# Choosing the misfit for a strained film

A crystalline film, nominally 10 nm thick, is to carry as much tensile strain as possible. The strain equals the misfit $f$ to the thick substrate, and the film's composition sets it in steps of 0.1 %.

Dislocations already threading the film must not glide, since each would leave a strain-relieving misfit line in the interface. The film stress drives a thread forward; the energy per length of new line, $W$, holds it back. The curves come from an isotropic elastic model without lattice friction. Its core parameter $\alpha$ is known only to lie between 1 and 4.

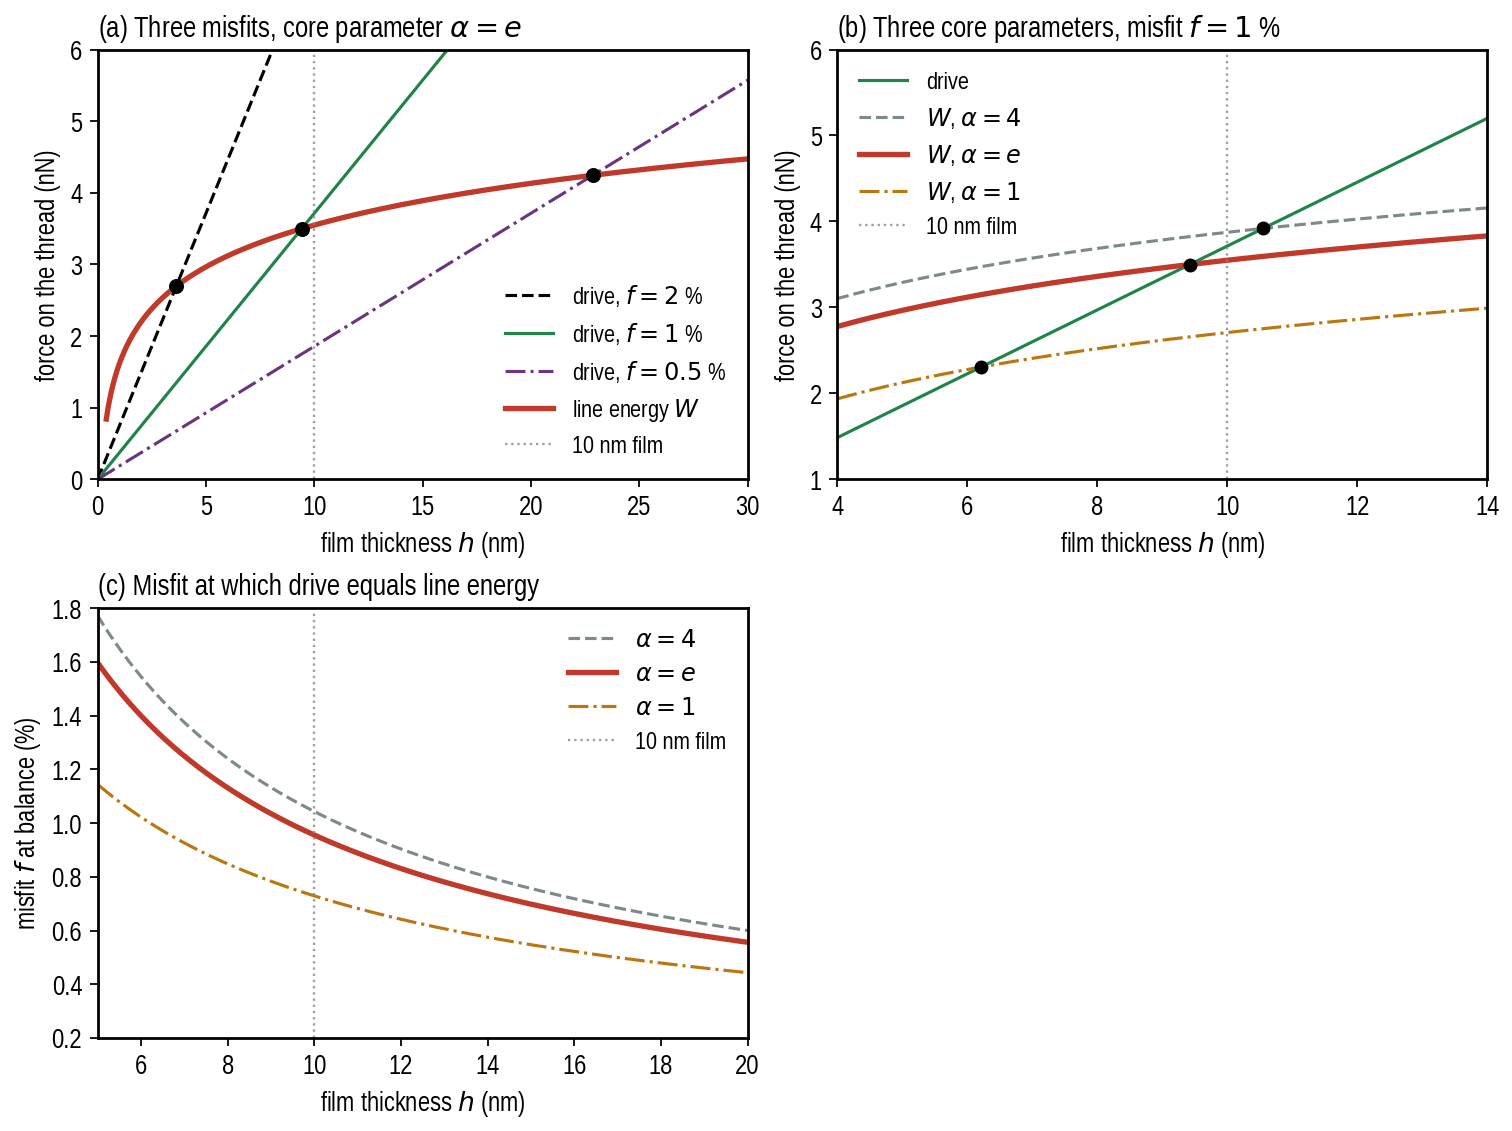

**Exercise**

1. Growth may overshoot to 12 nm. Which misfit do you choose?
2. You can afford one improvement: thickness control that rules out any overshoot, or a study of the dislocation core. Suppose the study would establish $\alpha=e$. Which would allow more strain?

**Solution**

1. In panel (c), a thread is held back below the curve for its $\alpha$. All three curves fall with thickness, so the 12 nm film sets the limit, and the lowest curve, $\alpha=1$, covers the whole range of $\alpha$. It stands at about 0.64 % there. Choose **$f=0.6$ %**.

   Panel (b) offers a check. The drive is proportional to $f$ and is drawn for 1 %, so at 12 nm the height of the orange curve divided by that of the green line gives the limiting misfit in percent.

2. With thickness control, follow the orange curve in (c) back to 10 nm: about 0.73 %, which permits 0.7 %. With the core study, stay at 12 nm and move up to the red curve: about 0.83 %, which permits 0.8 %. **Choose the core study.**

   The reason lies in $W=K\ln(\alpha h/b)$, where $h$ is the thickness, $b=0.4$ nm the Burgers vector length and $K$ a constant. Going from 12 to 10 nm cuts the drive by a sixth, but it also lowers $W$, which gives back part of the gain. Going from $\alpha=1$ to $e$ raises the logarithm at 12 nm from 3.4 to 4.4 and leaves the drive unchanged.